\section{Active-to-passive transition pressure of a clean silicon surface in molecular flow}

Oxygen that reaches a clean, hot silicon surface can leave it as the volatile monoxide,
\begin{equation}
2\,\mathrm{Si(s)}+\mathrm{O_2(g)}\rightarrow 2\,\mathrm{SiO(g)},
\label{eq:active}
\end{equation}
which is active oxidation, or it can stay as the solid dioxide,
\begin{equation}
\mathrm{Si(s)}+\mathrm{O_2(g)}\rightarrow \mathrm{SiO_2(s)},
\label{eq:passive}
\end{equation}
which is passive oxidation. The transition pressure $p_\mathrm{t}$ is defined here as the O$_2$ pressure above which an initially clean surface becomes covered with oxide. It follows from an oxygen balance at the surface, combined with the condition for SiO$_2$ to be stable there.

\subsection{Premises and conventions}

All fluxes are counted in particles per unit area and time. The symbols $m_{\mathrm{O_2}}$ and $m_{\mathrm{SiO}}$ denote molecular masses, $k$ is the Boltzmann constant and $R$ the gas constant. The premises are as follows.

\begin{enumerate}
\item The O$_2$ molecules that arrive at the surface have the velocity distribution of an ideal gas at rest, with temperature $T_\mathrm{g}$ and pressure $p$. The symbol $p$ refers to this incoming distribution. Molecules do not collide between the walls and the surface.
\item An arriving O$_2$ molecule delivers both its atoms to the surface with probability $S$, the reactive sticking probability. Otherwise it returns to the gas as O$_2$. Delivered oxygen leaves the clean surface as SiO alone, and none dissolves in the crystal.
\item The surface has temperature $T_\mathrm{s}$. Its adsorbed oxygen is in internal equilibrium and has a chemical potential $\mu_\mathrm{O}$ per atom. The chemical potentials $\mu_\mathrm{Si}$ and $\mu_{\mathrm{SiO_2}}$ of the bulk solids depend on $T_\mathrm{s}$ but not on the gas pressure.
\item SiO vapour is ideal. The rate at which the surface emits SiO depends on the state of the surface and not on the vapour above it. The coefficient $a$ is the fraction of SiO molecules captured when they arrive from an equilibrium vapour at $T_\mathrm{s}$. Both $a$ and $S$ are independent of $p$.
\item Emitted SiO does not return to the surface.
\item SiO$_2$ forms as soon as its formation from adsorbed oxygen lowers the free energy. Nucleation barriers and interface energies are set to zero.
\end{enumerate}

\subsection{Impingement flux of oxygen}

Let $v$ be the velocity component towards the surface. For a gas of number density $n=p/(kT_\mathrm{g})$, the Maxwell distribution of this component gives the arrival flux
\begin{equation}
J_{\mathrm{O_2}}
=n\left(\frac{m_{\mathrm{O_2}}}{2\pi kT_\mathrm{g}}\right)^{1/2}
\int_0^\infty v\,
\exp\!\left(-\frac{m_{\mathrm{O_2}}v^2}{2kT_\mathrm{g}}\right)dv .
\label{eq:maxwell}
\end{equation}
The lower limit is zero because molecules with $v<0$ move away from the surface. With $w=m_{\mathrm{O_2}}v^2/(2kT_\mathrm{g})$ one has $v\,dv=(kT_\mathrm{g}/m_{\mathrm{O_2}})\,dw$, so the integral equals
\begin{equation}
\frac{kT_\mathrm{g}}{m_{\mathrm{O_2}}}\int_0^\infty e^{-w}\,dw
=\frac{kT_\mathrm{g}}{m_{\mathrm{O_2}}}.
\end{equation}
Insertion in Eq.~(\ref{eq:maxwell}) yields
\begin{equation}
J_{\mathrm{O_2}}
=n\left(\frac{kT_\mathrm{g}}{2\pi m_{\mathrm{O_2}}}\right)^{1/2}
=\frac{p}{(2\pi m_{\mathrm{O_2}}kT_\mathrm{g})^{1/2}} .
\label{eq:impinge}
\end{equation}

\subsection{Emission flux of silicon monoxide}

The state of the surface can be labelled by a pressure. Let $p_\mathrm{s}$ be the pressure of SiO vapour at $T_\mathrm{s}$ that would be in equilibrium with the adsorbed oxygen and the silicon beneath it:
\begin{equation}
\mu_{\mathrm{SiO}}(T_\mathrm{s},p_\mathrm{s})=\mu_\mathrm{Si}+\mu_\mathrm{O}.
\label{eq:virtual}
\end{equation}
This vapour need not be present. It serves to find the emission rate.

If it were present, SiO molecules would strike the surface at the rate given by Eq.~(\ref{eq:impinge}) with the mass, temperature and pressure of the SiO vapour, and a fraction $a$ of them would be captured. Detailed balance requires the emission of SiO to equal this capture. By premise 4 the emission stays the same when the vapour is removed, so that
\begin{equation}
\Gamma_{\mathrm{SiO}}
=\frac{a\,p_\mathrm{s}}{(2\pi m_{\mathrm{SiO}}kT_\mathrm{s})^{1/2}} .
\label{eq:emission}
\end{equation}
The capture coefficient $a$ therefore also acts as the evaporation coefficient. By premise 5, Eq.~(\ref{eq:emission}) is the net SiO flux leaving the surface.

\subsection{Oxygen balance on the clean surface}

In the steady state of active oxidation, the number of oxygen atoms on the surface is constant. Each reacting O$_2$ molecule brings two atoms, and each SiO molecule removes one. Hence
\begin{equation}
2S J_{\mathrm{O_2}}=\Gamma_{\mathrm{SiO}} .
\label{eq:balance}
\end{equation}
Equations~(\ref{eq:impinge}) and (\ref{eq:emission}) turn this into
\begin{equation}
\frac{2S\,p}{(2\pi m_{\mathrm{O_2}}kT_\mathrm{g})^{1/2}}
=\frac{a\,p_\mathrm{s}}{(2\pi m_{\mathrm{SiO}}kT_\mathrm{s})^{1/2}} .
\end{equation}
The common factor $(2\pi k)^{-1/2}$ cancels, and
\begin{equation}
p_\mathrm{s}=\frac{2S}{a}
\left(\frac{m_{\mathrm{SiO}}T_\mathrm{s}}{m_{\mathrm{O_2}}T_\mathrm{g}}\right)^{1/2}p .
\label{eq:ps}
\end{equation}
The pressure that labels the surface state is thus proportional to the O$_2$ pressure. A larger supply of oxygen is balanced by a surface richer in oxygen, which emits SiO faster.

\subsection{Stability limit of the clean surface}

The oxide can form from adsorbed oxygen by
\begin{equation}
\mathrm{Si(s)}+2\,\mathrm{O(ads)}\rightarrow\mathrm{SiO_2(s)} .
\end{equation}
The change in free energy per formula unit is
\begin{equation}
\Delta g=\mu_{\mathrm{SiO_2}}-\mu_\mathrm{Si}-2\mu_\mathrm{O} .
\end{equation}
Equation~(\ref{eq:virtual}) gives $\mu_\mathrm{O}=\mu_{\mathrm{SiO}}(T_\mathrm{s},p_\mathrm{s})-\mu_\mathrm{Si}$, and therefore
\begin{equation}
\Delta g=\mu_{\mathrm{SiO_2}}+\mu_\mathrm{Si}
-2\mu_{\mathrm{SiO}}(T_\mathrm{s},p_\mathrm{s}) .
\label{eq:dg1}
\end{equation}

Let $p_{\mathrm{SiO,eq}}(T_\mathrm{s})$ be the SiO pressure at which the two solids coexist with the vapour,
\begin{equation}
\mathrm{Si(s)}+\mathrm{SiO_2(s)}\rightleftharpoons 2\,\mathrm{SiO(g)} .
\label{eq:coexist}
\end{equation}
Equilibrium in Eq.~(\ref{eq:coexist}) means
\begin{equation}
\mu_\mathrm{Si}+\mu_{\mathrm{SiO_2}}
=2\mu_{\mathrm{SiO}}(T_\mathrm{s},p_{\mathrm{SiO,eq}}) .
\label{eq:eqcond}
\end{equation}
For an ideal vapour,
\begin{equation}
\mu_{\mathrm{SiO}}(T_\mathrm{s},p_\mathrm{s})
=\mu_{\mathrm{SiO}}(T_\mathrm{s},p_{\mathrm{SiO,eq}})
+kT_\mathrm{s}\ln\frac{p_\mathrm{s}}{p_{\mathrm{SiO,eq}}} .
\label{eq:ideal}
\end{equation}
Substitution of Eqs.~(\ref{eq:eqcond}) and (\ref{eq:ideal}) in Eq.~(\ref{eq:dg1}) leaves
\begin{equation}
\Delta g=-2kT_\mathrm{s}\ln\frac{p_\mathrm{s}}{p_{\mathrm{SiO,eq}}} .
\label{eq:dg2}
\end{equation}

For $p_\mathrm{s}<p_{\mathrm{SiO,eq}}$ the change $\Delta g$ is positive, and the surface stays free of oxide. For $p_\mathrm{s}>p_{\mathrm{SiO,eq}}$ it is negative, and by premise 6 oxide forms. The largest SiO flux that the oxide-free surface can sustain under the premises is accordingly
\begin{equation}
\Gamma_{\max}
=\frac{a\,p_{\mathrm{SiO,eq}}(T_\mathrm{s})}
{(2\pi m_{\mathrm{SiO}}kT_\mathrm{s})^{1/2}} .
\label{eq:max}
\end{equation}

\subsection{Transition pressure}

The threshold is reached when $p_\mathrm{s}=p_{\mathrm{SiO,eq}}$. Setting this in Eq.~(\ref{eq:ps}) and solving for $p=p_\mathrm{t}$ gives
\begin{equation}
p_\mathrm{t}=\frac{a}{2S}
\left(\frac{m_{\mathrm{O_2}}T_\mathrm{g}}
{m_{\mathrm{SiO}}T_\mathrm{s}}\right)^{1/2}
p_{\mathrm{SiO,eq}}(T_\mathrm{s}) .
\label{eq:result}
\end{equation}
The factor $1/2$ comes from the two oxygen atoms in O$_2$. The square root converts the ratio of fluxes into a ratio of pressures. A smaller $S$ raises $p_\mathrm{t}$, because a higher pressure is then needed to deliver the same oxygen flux. A smaller $a$ lowers $p_\mathrm{t}$, because SiO carries oxygen away more slowly.

Division of Eq.~(\ref{eq:ps}) by $p_{\mathrm{SiO,eq}}$ and use of Eq.~(\ref{eq:result}) give
\begin{equation}
\frac{p_\mathrm{s}}{p_{\mathrm{SiO,eq}}}=\frac{p}{p_\mathrm{t}},
\qquad
\Delta g=-2kT_\mathrm{s}\ln\frac{p}{p_\mathrm{t}} .
\end{equation}
The sign of $\Delta g$ thus places active oxidation at $p<p_\mathrm{t}$ and the onset of passive oxidation at $p>p_\mathrm{t}$.

When gas and surface have the same temperature $T$, Eq.~(\ref{eq:result}) reduces to
\begin{equation}
p_\mathrm{t}=\frac{a}{2S}
\left(\frac{m_{\mathrm{O_2}}}{m_{\mathrm{SiO}}}\right)^{1/2}
p_{\mathrm{SiO,eq}}(T) .
\label{eq:isothermal}
\end{equation}

\subsection{Dependence on temperature}

Let $\Delta H^\circ$ and $\Delta S^\circ$ be the standard enthalpy and entropy of reaction~(\ref{eq:coexist}), read from left to right and per mole of reaction as written, at the standard pressure $p^\circ$. They are taken as independent of temperature. The activities of the pure solids are one, so the equilibrium constant is $(p_{\mathrm{SiO,eq}}/p^\circ)^2$, and
\begin{equation}
\Delta H^\circ-T_\mathrm{s}\Delta S^\circ
+2RT_\mathrm{s}\ln\frac{p_{\mathrm{SiO,eq}}}{p^\circ}=0 .
\label{eq:vanthoff}
\end{equation}
The solution is
\begin{equation}
p_{\mathrm{SiO,eq}}(T_\mathrm{s})
=p^\circ\exp\!\left(\frac{\Delta S^\circ}{2R}
-\frac{\Delta H^\circ}{2RT_\mathrm{s}}\right) .
\label{eq:peq}
\end{equation}
The factor $2$ in the denominators reflects the two moles of SiO formed per mole of reaction.

An apparent activation energy is defined by $E=RT_\mathrm{s}^2\,d\ln p_\mathrm{t}/dT_\mathrm{s}$. With $a$ and $S$ independent of temperature, two cases follow. If gas and surface are heated together, the temperature ratio in Eq.~(\ref{eq:result}) stays at one and
\begin{equation}
E=\frac{\Delta H^\circ}{2} .
\label{eq:Eiso}
\end{equation}
If the surface alone is heated and $T_\mathrm{g}$ is fixed, the factor $T_\mathrm{s}^{-1/2}$ adds $-1/(2T_\mathrm{s})$ to the logarithmic derivative, and
\begin{equation}
E=\frac{\Delta H^\circ}{2}-\frac{RT_\mathrm{s}}{2} .
\label{eq:Ecold}
\end{equation}

\subsection{Condition for molecular flow}

Premise 1 can be tested for an isothermal tube that contains O$_2$ and emitted SiO alone. For this test, $S$ and $a$ are taken as independent of molecular velocity, O$_2$ leaves the walls and the wafer with Maxwellian speeds at $T$, and the walls capture SiO. Both species then have Maxwellian speeds, with means
\begin{equation}
\bar v_i=\left(\frac{8kT}{\pi m_i}\right)^{1/2} .
\end{equation}
The O$_2$ density is at most $n=p/(kT)$, because the wafer returns no more O$_2$ than it receives.

Emitted SiO fills the half-space of outgoing directions just above the flat wafer. For such a half-Maxwellian distribution the flux is the density times $\bar v_{\mathrm{SiO}}/2$. The oxygen flux is $J_{\mathrm{O_2}}=n\bar v_{\mathrm{O_2}}/4$, so Eq.~(\ref{eq:balance}) fixes the SiO density at the wafer as
\begin{equation}
n_{\mathrm{SiO}}
=\frac{2\Gamma_{\mathrm{SiO}}}{\bar v_{\mathrm{SiO}}}
=\frac{4SJ_{\mathrm{O_2}}}{\bar v_{\mathrm{SiO}}}
=S n\left(\frac{m_{\mathrm{SiO}}}{m_{\mathrm{O_2}}}\right)^{1/2} .
\label{eq:nsio}
\end{equation}
Farther away the wafer fills a solid angle no larger than this half-space, so the SiO density there does not exceed $n_{\mathrm{SiO}}$.

Let all molecules be hard spheres of diameter $d$, and define the free path $\ell_i$ as the mean speed divided by the mean collision rate. The relative speed of two molecules is at most the sum of their speeds. Hence
\begin{equation}
\frac{1}{\ell_i}\le
\pi d^2\sum_j n_j\left(1+\frac{\bar v_j}{\bar v_i}\right) .
\label{eq:path}
\end{equation}
Since $m_{\mathrm{SiO}}>m_{\mathrm{O_2}}$, each term of the sum is at least as large for an SiO molecule as for an O$_2$ molecule. The bound for SiO therefore covers both species. With Eq.~(\ref{eq:nsio}) it reads
\begin{equation}
\ell\ge\ell_{\min}
=\frac{kT}{\pi d^2p}
\left[1+(1+2S)
\left(\frac{m_{\mathrm{SiO}}}{m_{\mathrm{O_2}}}\right)^{1/2}\right]^{-1} .
\label{eq:lmin}
\end{equation}
The criterion adopted for molecular flow is $\ell_{\min}>D$, where $D$ is the tube diameter.

\subsection{Numerical illustration: an isothermal hot-wall tube}

Consider a model hot-wall low-pressure tube at 950 $^\circ$C that holds one flat silicon wafer in O$_2$ without a carrier gas. Gas and wafer have the same temperature, $T=$ 1223.2 K. The model uses these assumed parameters:
\begin{itemize}
\item reactive sticking probability $S=$ 0.5 and evaporation coefficient $a=$ 0.8;
\item reaction enthalpy $\Delta H^\circ=$ 700 kJ\,mol$^{-1}$ and reaction entropy $\Delta S^\circ=$ 330 J\,mol$^{-1}$\,K$^{-1}$, with $p^\circ=$ 100 kPa as the standard pressure;
\item molecular diameter $d=$ 0.4 nm and tube diameter $D=$ 0.15 m.
\end{itemize}
The molecular masses are $m_{\mathrm{O_2}}=$ 31.998 amu and $m_{\mathrm{SiO}}=$ 44.084 amu.

Equation~(\ref{eq:peq}) gives $p_{\mathrm{SiO,eq}}=$ 0.0470 Pa. The mass factor $(m_{\mathrm{O_2}}/m_{\mathrm{SiO}})^{1/2}$ is 0.852, and $a/(2S)$ is 0.800. Their product with the equilibrium pressure, Eq.~(\ref{eq:isothermal}), is the transition pressure of the model,
\begin{center}
$p_\mathrm{t}=$ 0.0320 Pa.
\end{center}

At this pressure the O$_2$ impingement flux is 4.27 × 10¹⁶ cm$^{-2}$\,s$^{-1}$, and the SiO flux from Eq.~(\ref{eq:max}) is 4.27 × 10¹⁶ cm$^{-2}$\,s$^{-1}$. The latter equals $2S$ times the former, as Eq.~(\ref{eq:balance}) demands. It is also the rate at which silicon atoms leave the surface at the threshold, since each SiO molecule carries one.

The lower bound on the free path at $p_\mathrm{t}$, Eq.~(\ref{eq:lmin}), is 0.313 m. It exceeds the tube diameter, so the model meets the adopted criterion for molecular flow. From Eq.~(\ref{eq:Eiso}), the apparent activation energy is 350 kJ\,mol$^{-1}$. The corresponding relative slope $d\ln p_\mathrm{t}/dT=\Delta H^\circ/(2RT^2)$ is 2.81 percent per kelvin when gas and wafer are heated together.

The transition pressure rises steeply with temperature and crosses the nearly flat limit for molecular flow, the pressure at which $\ell_{\min}=D$, at about 978 $^\circ$C. Both pressures are plotted for the isothermal tube with $S=$ 0.5, $a=$ 0.8, $\Delta H^\circ=$ 700 kJ\,mol$^{-1}$, $\Delta S^\circ=$ 330 J\,mol$^{-1}$\,K$^{-1}$, $d=$ 0.4 nm and $D=$ 0.15 m held fixed. Oxidation is active below the curve of $p_\mathrm{t}$ and becomes passive above it, but at temperatures beyond the crossing the threshold no longer meets the adopted criterion for molecular flow.

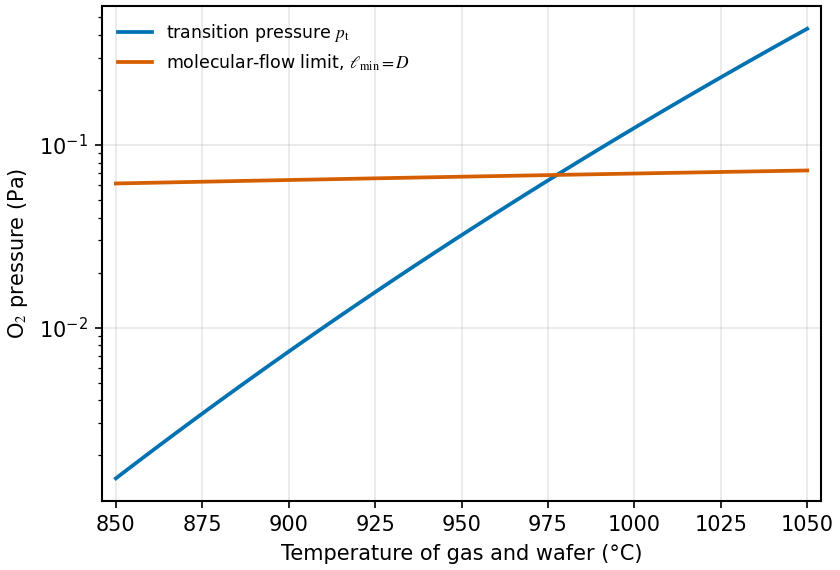

